SINGLE-MODE MULTIPHONON CAPTURE: THE RATE AND ITS HIGH-TEMPERATURE BARRIER

1. Premises and conventions

P1 (electronic states). In state |i⟩ the defect is empty and an electron is in the conduction band. In state |f⟩ that electron is bound to the defect. The two states are orthogonal and do not depend on the nuclear coordinates.

P2 (one mode). One harmonic mode couples to the defect. It has mass-weighted coordinate Q and momentum Π, with [Q, Π] = iħ. Its angular frequency ω is the same in both electronic states. Capture moves its equilibrium position by ΔQ > 0. The potential energies are

U_i(Q) = E + ω²Q²/2,   U_f(Q) = ω²(Q − ΔQ)²/2.   (1)

E is the energy released, measured from minimum to minimum. It is the depth of the level below the band edge plus the kinetic energy of the electron.

P3 (coupling). The matrix element V between |i⟩ and |f⟩ is independent of Q (Condon premise). It is weak, |V| ≪ ħω, and is treated in first-order perturbation theory. The Hamiltonian is

H = (Π²/2 + U_i)|i⟩⟨i| + (Π²/2 + U_f)|f⟩⟨f| + V|f⟩⟨i| + V*|i⟩⟨f|.

P4 (thermal start). Before capture the mode is in equilibrium at temperature T in the potential U_i. After the transition the lattice removes the excess vibrational energy, so each transition i → f counts as a capture.

P5 (spread of energies). The band is a continuum, so E is distributed over the incoming electrons with a normalised density ρ(E). The parameters V, ω and ΔQ depend neither on E nor on T.

Define the relaxation energy λ, the Huang–Rhys factor S and the reduced inverse temperature x:

λ = ω²ΔQ²/2,   S = λ/(ħω),   x = ħω/(k_B T).

By P4, oscillator level m has probability w_m, and the mean phonon occupation is n:

w_m = (1 − e^(−x)) e^(−mx),   n = Σ_m m w_m = 1/(e^x − 1).   (2)

The integer p is the final minus the initial oscillator quantum number. Positive p means that phonons are released. I_p is the modified Bessel function of the first kind.

2. Vibrational states

Introduce a = (ωQ + iΠ)/√(2ħω), with [a, a†] = 1, and N = a†a, with N|m⟩ = m|m⟩. Replacing Q by Q − ΔQ turns a into a − g, where

g = ΔQ √(ω/(2ħ)),   g² = S.

The vibrational Hamiltonians of the two electronic states are therefore

H_i = E + ħω(N + 1/2),   H_f = ħω[(a† − g)(a − g) + 1/2].

For operators X and Y whose commutator is a number, the Baker–Campbell–Hausdorff formulas read

e^X Y e^(−X) = Y + [X, Y],   e^X e^Y = e^(X + Y) e^([X, Y]/2).

Apply them to the unitary displacement operator D(α) = exp(αa† − α*a), for which D(α)† = D(−α). Three rules follow:

D(α) a D(α)† = a − α,   (3a)

D(α) D(β) = exp[(αβ* − α*β)/2] D(α + β),   (3b)

D(α) = exp(−|α|²/2) exp(αa†) exp(−α*a).   (3c)

By (3a), H_f = D(g) ħω(N + 1/2) D(g)†. The final vibrational states are thus D(g)|m′⟩, with energies ħω(m′ + 1/2). The initial states are |m⟩, with energies E + ħω(m + 1/2). By P3 the matrix element between them factorises into V and the overlap ⟨m′|D(−g)|m⟩.

3. From transition probability to rate

Put m′ = m + p. The initial energy exceeds the final energy by η = E − pħω, whatever the value of m. In first order the probability of this transition after a time t is

|V|² |⟨m + p|D(−g)|m⟩|² K(η, t),

K(η, t) = |(1/ħ) ∫ exp(−iηt′/ħ) dt′|² = sin²(ηt/(2ħ))/(η/2)²,

with t′ running from 0 to t. Since K does not contain m, the thermal average acts on the overlaps alone. Define the Franck–Condon weight

F_p = Σ_m w_m |⟨m + p|D(−g)|m⟩|²,   (4)

where the sum covers m ≥ 0 with m + p ≥ 0. Sum over p and average over E. The capture probability is

|V|² Σ_p F_p ∫ ρ(E) K(E − pħω, t) dE.

As a function of η, K is a peak of width of order ħ/t. Substitute y = ηt/(2ħ) and use ∫ (sin y/y)² dy = π over the real line. The area of the peak is

∫ K dη = (t/ħ)² (2ħ/t) π = 2πt/ħ.

Take t so long that ρ is constant across each peak. Each integral over E then equals (2πt/ħ) ρ(pħω). The probability grows linearly in t, and its slope is the golden-rule rate

⟨W⟩ = (2π|V|²/ħ) Σ_p F_p ρ(pħω).   (5)

Define the p-phonon rate W_p as the rate for energies spread evenly over one phonon interval centred on pħω. That is, ρ = 1/(ħω) for (p − 1/2)ħω < E < (p + 1/2)ħω, and ρ = 0 elsewhere. One term of (5) survives:

W_p = [2π|V|²/(ħ²ω)] F_p.   (6)

For this ρ the peak is narrow enough when t ≫ 1/ω. First order holds when t ≪ ħ/|V|. The two conditions are compatible because |V| ≪ ħω.

For any other ρ that is smooth across each peak, (5) is a weighted sum of the rates (6):

⟨W⟩ = Σ_p ħω ρ(pħω) W_p.   (7)

4. Generating function of the weights

Define G(θ) = Σ_p F_p e^(ipθ) for real θ, with p running over all integers. Insert (4) and write the squared overlap as ⟨m|D(g)|m′⟩⟨m′|D(−g)|m⟩. The factor e^(ipθ) = e^(im′θ) e^(−imθ) can be produced by the operator N. Completeness of the states |m′⟩ then gives

G(θ) = Σ_m w_m ⟨m| D(g) e^(iθN) D(−g) e^(−iθN) |m⟩.   (8)

Step 1: rotate the second displacement. The operator a† raises N by one, so e^(iθN) a† e^(−iθN) = e^(iθ) a†. Likewise a acquires the factor e^(−iθ). Hence

e^(iθN) D(−g) e^(−iθN) = D(−g e^(iθ)).

Step 2: merge the displacements. Use (3b) with α = g and β = −g e^(iθ). Then αβ* − α*β = S(e^(iθ) − e^(−iθ)) = 2iS sin θ, and

D(g) D(−g e^(iθ)) = exp(iS sin θ) D(γ),

γ = g(1 − e^(iθ)),   |γ|² = 2S(1 − cos θ).

Step 3: take the diagonal element. Expand both operator exponentials in (3c). A diagonal element needs equal powers of a† and a, and ⟨m|(a†)^j a^j|m⟩ = m!/(m − j)! for j ≤ m. So

⟨m|D(γ)|m⟩ = exp(−|γ|²/2) Σ_j [(−|γ|²)^j/(j!)²] m!/(m − j)!,

with j from 0 to m.

Step 4: average over m. Put r = e^(−x). Differentiate the geometric series Σ_m r^m = 1/(1 − r) j times and multiply by (1 − r) r^j. This gives

Σ_m w_m m!/(m − j)! = j! [r/(1 − r)]^j = j! n^j,

with m ≥ j. The double sum over m and j converges absolutely, so its order may be exchanged:

Σ_m w_m ⟨m|D(γ)|m⟩ = exp(−|γ|²/2) Σ_j (−n|γ|²)^j/j! = exp[−(n + 1/2)|γ|²].

Step 5: collect the factors. Equation (8) becomes

G(θ) = exp[iS sin θ − S(2n + 1)(1 − cos θ)].

Write the sine and cosine as exponentials:

G(θ) = exp[μ₊(e^(iθ) − 1) + μ₋(e^(−iθ) − 1)],   μ₊ = S(n + 1),   μ₋ = Sn.   (9)

5. The capture rate

F_p is the coefficient of e^(ipθ) in (9). Expand exp(μ₊e^(iθ)) and exp(μ₋e^(−iθ)) in power series. For p ≥ 0, pair the term of order p + j in the first with the term of order j in the second:

F_p = exp(−μ₊ − μ₋) Σ_j μ₊^(p + j) μ₋^j/[(p + j)! j!],   (10)

with j from 0 to ∞. Compare this with the Bessel series

I_p(z) = Σ_j (z/2)^(p + 2j)/[(p + j)! j!].

Choose z = 2√(μ₊μ₋). Then μ₊^(p + j) μ₋^j = (μ₊/μ₋)^(p/2) (z/2)^(p + 2j). Also μ₊ + μ₋ = S(2n + 1) and μ₊/μ₋ = (n + 1)/n. Therefore

F_p = exp[−S(2n + 1)] [(n + 1)/n]^(p/2) I_p(z),   z = 2S√(n(n + 1)).   (11)

For p < 0 the roles of μ₊ and μ₋ are exchanged. Since I_(−p) = I_p for integer p, (11) holds for these p as well.

Insert (11) in (6). Under P1–P5, at any T > 0, the single-mode multiphonon capture rate is

W_p = [2π|V|²/(ħ²ω)] exp[−S(2n + 1)] [(n + 1)/n]^(p/2) I_p(2S√(n(n + 1))).   (12)

Three consequences follow.

(a) Moments. G(0) = 1, so the weights sum to one. The expansion ln G = iSθ − S(2n + 1)θ²/2 + … shows that they have mean S and variance S(2n + 1). Heating widens the distribution over p and leaves its mean fixed.

(b) Detailed balance. Emission from the defect reverses the transition and absorbs the p phonons. Its overlaps follow from g → −g, which leaves S unchanged, so its weight is F_(−p). With (n + 1)/n = e^x, (11) gives

F_(−p)/F_p = e^(−px) = exp[−pħω/(k_B T)].   (13)

(c) Zero temperature. As T → 0, μ₋ → 0 and μ₊ → S. The term j = 0 of (10) remains:

F_p → e^(−S) S^p/p!   (p ≥ 0).   (14)

The rate tends to a nonzero constant, set by the overlap of the initial vibrational ground state with the final level p.

6. High-temperature limit

The classical limit is x → 0 with Sx = λ/(k_B T) and px = pħω/(k_B T) held fixed. In it the phonon energy becomes small compared with k_B T and with λ.

Step 1: hyperbolic form. From (2),

2n + 1 = coth(x/2),   z = S/sinh(x/2).

With coth(x/2) − 1/sinh(x/2) = tanh(x/4), equation (11) becomes

F_p = exp[px/2 − S tanh(x/4)] e^(−z) I_p(z).   (15)

In the classical limit z grows as 1/x² and p as 1/x. The ratio u = p/√z stays finite, so the dependence of I_p on its order has to be kept.

Step 2: the Bessel function at large z and fixed u. The expansion that gave (10), taken with μ₊ = μ₋ = z/2, shows that exp(z cos θ) = Σ_p I_p(z) e^(ipθ). Fourier inversion gives

e^(−z) I_p(z) = (1/(2π)) ∫ exp[−z(1 − cos θ)] cos(pθ) dθ,

with θ from −π to π. Substitute θ = s/√z. Then pθ = us and

−z(1 − cos θ) = −s²/2 + s⁴/(24z) + O(s⁶/z²).

On the interval of integration 1 − cos θ ≥ 2θ²/π², so the integrand is bounded by a Gaussian in s that does not depend on z. Laplace's method therefore applies: expand in 1/z and extend the limits to ±∞. The two integrals needed are

∫ exp(−s²/2) cos(us) ds = √(2π) exp(−u²/2),

∫ s⁴ exp(−s²/2) cos(us) ds = √(2π) (u⁴ − 6u² + 3) exp(−u²/2).

The second is the fourth derivative of the first with respect to u. Hence

e^(−z) I_p(z) = (2πz)^(−1/2) exp(−u²/2) [1 + (u⁴ − 6u² + 3)/(24z) + O(1/z²)].   (16)

Step 3: take the logarithm. Insert (16) in (15), with u² = p² sinh(x/2)/S:

ln F_p = px/2 − S tanh(x/4) − p² sinh(x/2)/(2S) + (1/2) ln[sinh(x/2)/(2πS)] + (u⁴ − 6u² + 3)/(24z) + O(1/z²).   (17)

The required series are

tanh(x/4) = x/4 − x³/192 + …,

sinh(x/2) = x/2 + x³/48 + …,

ln sinh(x/2) = ln(x/2) + x²/24 + ….

Step 4: leading order. The first three terms of (17) combine into a square:

px/2 − Sx/4 − p²x/(4S) = −(p − S)² x/(4S).

The fourth term gives (1/2) ln[x/(4πS)]. The classical weight is thus

F_cl = √(x/(4πS)) exp[−(p − S)² x/(4S)].   (18)

Insert this in (6) and use Sħω = λ:

W_cl = (2π|V|²/ħ) (4πλk_B T)^(−1/2) exp[−E_b/(k_B T)],   (19)

E_b = (p − S)² ħω/(4S) = (pħω − λ)²/(4λ).   (20)

The rate is thermally activated, with barrier E_b and a prefactor proportional to T^(−1/2).

Step 5: first correction. Write W_p = W_cl e^δ. In the last retained term of (17) put z = 2S/x and u² = p²x/(2S). The next terms of the three series then give

δ = Sx³/192 − p²x³/(96S) + x²/48 + [x/(48S)] [p⁴x²/(4S²) − 3p²x/S + 3] + O(x⁴).

Group by powers of x:

δ = x/(16S) + (S² − 3p²) x²/(48S²) + (p² − S²)² x³/(192S³) + O(x⁴).   (21)

Orders are counted in the classical limit, where S and p scale as 1/x. Each of the three written terms is then of order x². So W_p/W_cl → 1, and (21) is the leading relative correction to (19).

7. The barrier as a crossing of the potentials

Set E = pħω in (1). The difference of the two potentials is linear in Q:

U_i − U_f = E − λ + ω²ΔQ Q.

It vanishes at one point,

Q_c = (λ − E)/(ω²ΔQ) = ΔQ (S − p)/(2S).

The height of this point above the initial minimum is

ω²Q_c²/2 = (λ − E)²/(2ω²ΔQ²) = (E − λ)²/(4λ) = E_b.

The barrier (20) is therefore the energy needed to reach the crossing of the two parabolas.

The prefactor follows from the same picture. For a classical oscillator in equilibrium in U_i, Q is Gaussian with mean zero and variance k_B T/ω². The difference U_i − U_f is then Gaussian with mean E − λ and variance ω²ΔQ² k_B T = 2λk_B T. Its probability density at zero is

(4πλk_B T)^(−1/2) exp[−(E − λ)²/(4λk_B T)].

Multiplication by 2π|V|²/ħ reproduces (19).

At fixed S there are three cases for p ≥ 0:

• p < S. The crossing lies between the two minima. The barrier falls as p rises.
• p = S. The crossing lies at the initial minimum. The barrier is zero.
• p > S. The crossing lies at Q_c < 0, on the side away from the final minimum. The barrier rises with p.

For emission replace p by −p in (20). The barrier becomes (p + S)² ħω/(4S) = E_b + pħω, in agreement with (13).

8. Arrhenius slope at finite temperature

Remove the factor T^(−1/2) and define the apparent barrier

E_a = −d ln(W_p √T)/d(1/(k_B T)) = −ħω d(ln F_p)/dx + k_B T/2.

Applied to (19), this definition returns E_b. To apply it to (12), write

ln F_p = −S(2n + 1) + px/2 + ln I_p(z).

The derivatives are dn/dx = −n(n + 1) and dz/dx = −z(2n + 1)/2. The Bessel recurrence gives dI_p/dz = I_(p+1) + (p/z) I_p. Together they yield

E_a = ħω [pn + (n + 1/2) z I_(p+1)(z)/I_p(z) − 2Sn(n + 1)] + k_B T/2.   (22)

As T → 0 with p ≥ 0, both n and z vanish, and E_a → 0.

As T → ∞ at fixed S and p, u tends to zero and (17) gives δ = x/(16S) + O(x²). A term linear in x shifts the slope, so

E_a → E_b − ħω/(16S).

The shift equals (ħω)²/(16λ) and vanishes in the classical limit.

9. Illustration: a model gallium-vacancy–oxygen complex in n-GaN

Represent the complex by a model defect that obeys P1–P5. Its parameters are assumed, and the results below are the model's:

• phonon energy ħω = 30 meV;
• Huang–Rhys factor S = 20;
• number of phonons released p = 40.

The energy released is pħω = 1.20 eV and the relaxation energy is λ = 0.600 eV. Let the energy interval of (6) start at the conduction band edge. The level depth is then E_T = (p − 1/2)ħω = 1.185 eV. With the compiled band gap of GaN, 3.44 eV at 300 K (Wing 2021), the level lies 2.3 eV above the valence band.

Here p > S, so the crossing lies on the side away from the final minimum. Equation (20) gives the capture barrier

E_b = 150 meV.

The emission barrier is 1.35 eV, and the shift ħω/(16S) is 0.094 meV.

The table lists F_p from (11), F_cl from (18) and E_a from (22). By (6), the ratio F_p/F_cl equals W_p/W_cl.

T (K) | x | F_p | F_cl | F_p/F_cl | E_a (meV)
100 | 3.48 | 3.74 × 10⁻⁵ | 3.24 × 10⁻⁹ | 1.15 × 10⁴ | 13.2
200 | 1.74 | 1.45 × 10⁻⁴ | 1.38 × 10⁻⁵ | 10.5 | 56.2
300 | 1.16 | 4.78 × 10⁻⁴ | 2.05 × 10⁻⁴ | 2.33 | 90.4
600 | 0.580 | 0.00292 | 0.00264 | 1.10 | 132
900 | 0.387 | 0.00579 | 0.00567 | 1.02 | 143

At 100 K the weight is within a factor of two of its zero-temperature value (14), which is 2.78 × 10⁻⁵. At 300 K the rate (12) exceeds the classical rate by a factor of 2.33. At 900 K the logarithm of the ratio is 0.0205, and the three terms of (21) give 0.0212. The apparent barrier rises down the table and stays below E_b. At 300 K it is a fraction 0.60 of E_b.

The reduced inverse temperature x is varied in the Arrhenius plot of F_p and F_cl, with S = 20 and p = 40 held fixed. At small x the two weights merge. On cooling, F_cl keeps falling along a nearly straight line set by the barrier E_b, while F_p bends away from it and levels off toward the zero-temperature value 2.78 × 10⁻⁵.

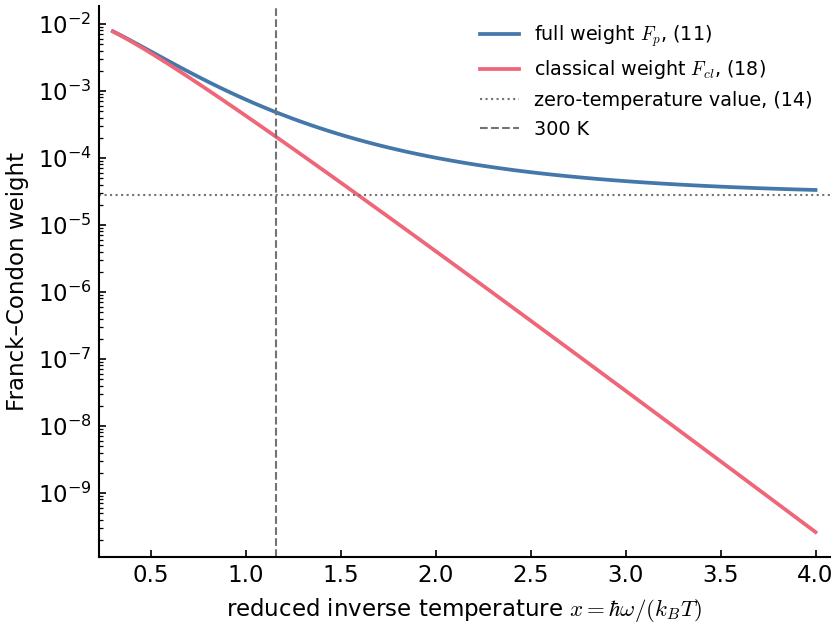

An absolute rate needs the coupling. Normalise the band state in a volume Ω. Its amplitude at the defect scales as Ω^(−1/2), so Ω|V|² is independent of Ω. Assume Ω|V|² = 0.001 eV² nm³ and an electron density n_e = 10¹⁷ cm⁻³. For a volume that holds one electron, |V| = 0.316 meV, which is 0.011 of ħω and meets P3.

The volume Ω holds n_eΩ electrons, taken as independent. An empty defect thus captures at the rate n_e C, where the capture coefficient C is Ω times the rate for one electron. For the even spread of energies in (6),

C_p = ΩW_p = [2πΩ|V|²/(ħ²ω)] F_p.

The bracket equals 3.18 × 10⁻⁷ cm³/s, so C_p = 1.52 × 10⁻¹⁰ cm³/s at 300 K.

Now take the electrons as a nondegenerate gas in a parabolic band at the lattice temperature. The kinetic energy ε = E − E_T then has the Maxwell density

ρ = (2/√π) (k_B T)^(−3/2) √ε exp[−ε/(k_B T)].

The transition that releases p + j phonons takes electrons with ε = (j + 1/2)ħω, for j = 0, 1, 2, …. Equation (7) gives

C = (2/√π) x^(3/2) Σ_j √(j + 1/2) exp[−(j + 1/2)x] C_(p+j).

At 300 K the sum is C = 1.23 × 10⁻¹⁰ cm³/s. The mean time for an empty model complex to capture an electron is 1/(n_e C) = 81.3 ns.